## Frequency-bin beam splitter from one phase modulator

A photon occupies two adjacent bins, at angular frequencies $\omega_0$ and $\omega_1=\omega_0+\Omega$, taken from a silicon nitride ring with a free spectral range $\Omega/2\pi=$ 40 GHz. The bins do not overlap and share one spectral profile. Fields vary as $e^{-i\omega t}$. A lossless modulator driven at $\Omega$ multiplies the field by

$$e^{-im\sin\Omega t}=\sum_{n=-\infty}^{\infty}J_n(m)\,e^{-in\Omega t},$$

so $J_n(m)$ is the amplitude for a shift by $+n\Omega$. In the two-bin matrix, rows label outputs and columns label inputs.

### A wrong attempt

**This derivation contains an error.**

1. The amplitude for staying in a bin is $J_0$.
2. The amplitude for moving up by one bin is $J_1$.
3. Moving down by one bin has the same amplitude, $J_{-1}=J_1$.
4. The two-bin matrix is therefore
$$W=\begin{pmatrix}J_0&J_1\\J_1&J_0\end{pmatrix}.$$
5. At $J_0=J_1$, the input $(|0\rangle+|1\rangle)/\sqrt2$ gives the amplitude $\sqrt2J_0$ in each bin. The photon stays in the two bins with probability $4J_0^2=$ 1.20.

Wrong answer: the retained probability is $4J_0^2$ for this input, and the modulator is not a beam splitter, even after rescaling.

### The symptom

A lossless modulator cannot give a probability above 1. The wrong matrix also cannot be rescaled to a unitary one:

$$W^\dagger W=\begin{pmatrix}J_0^2+J_1^2&2J_0J_1\\2J_0J_1&J_0^2+J_1^2\end{pmatrix}.$$

The off-diagonal terms survive multiplication of $W$ by any nonzero constant, so no rescaling makes it unitary when $J_0J_1\neq0$.

### The faulty line

Line 3 is false. The Fourier coefficient is

$$J_n(m)=\frac1{2\pi}\int_0^{2\pi}e^{i(n\theta-m\sin\theta)}\,d\theta .$$

Substituting $\theta\to\theta+\pi$ and then $\theta\to-\theta$ gives $J_n=(-1)^nJ_{-n}$. Hence $J_{-1}=-J_1$.

### The mended derivation

With the sign restored,

$$V=\begin{pmatrix}J_0&-J_1\\J_1&J_0\end{pmatrix},\qquad V^\dagger V=(J_0^2+J_1^2)\,\mathbb 1 .$$

Balanced splitting follows from $J_0(m)=J_1(m)$, whose root between 1 and 2 is $m=$ 1.435. There

$$V=\sqrt2\,J_0\,U,\qquad U=\frac1{\sqrt2}\begin{pmatrix}1&-1\\1&1\end{pmatrix}.$$

$U$ is unitary. Conditioned on the photon remaining in the two bins, the modulator is a balanced beam splitter. For every normalised two-bin input, the retained probability is

$$P=2J_0(m)^2=\text{0.600}.$$

Since $\sum_nJ_n^2=1$, the remaining probability, 0.400, lies in other bins.

### Size of the error

Delaying the photon by $\tau$ before the modulator gives the bins a relative phase $\varphi=\Omega\tau$. For the input $(|0\rangle+e^{i\varphi}|1\rangle)/\sqrt2$, the correct output probabilities are

$$p_0=J_0^2(1-\cos\varphi),\qquad p_1=J_0^2(1+\cos\varphi).$$

Their sum is $P$ at every delay. The wrong matrix gives $J_0^2(1+\cos\varphi)$ in both bins, so its error in the retained probability is

$$\Delta P=2J_0^2\cos\varphi .$$

| Delay (ps) | Wrong | Correct | Error |
|---|---|---|---|
| 0 | 1.20 | 0.600 | 0.600 |
| 12.5 | 0 | 0.600 | −0.600 |

At the 40 GHz spacing, a delay of 12.5 ps thus takes the wrong prediction from twice the correct value to zero, while the correct retained probability stays fixed.

The plot below shows the retained probability from both matrices against the delay, for the input $(|0\rangle+e^{i\varphi}|1\rangle)/\sqrt2$ with the spacing fixed at 40 GHz and the modulation at $m=$ 1.435. The wrong curve swings about the constant correct value and rises above 1 near both ends of the range. The two agree only where the curves cross, at $\cos\varphi=0$.

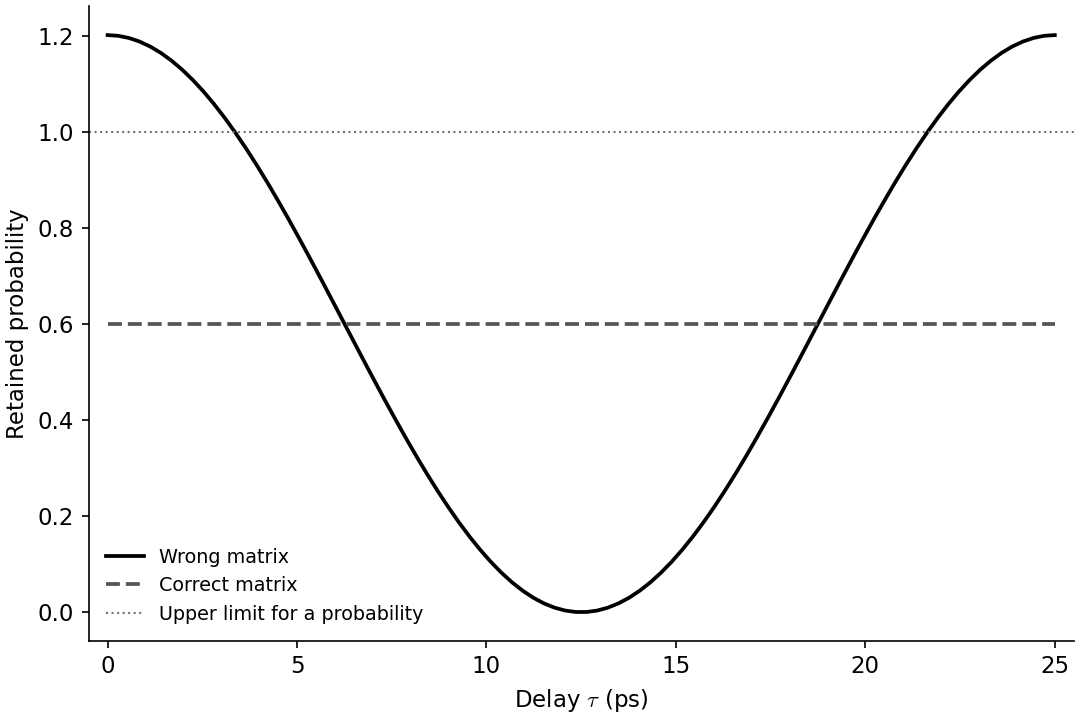

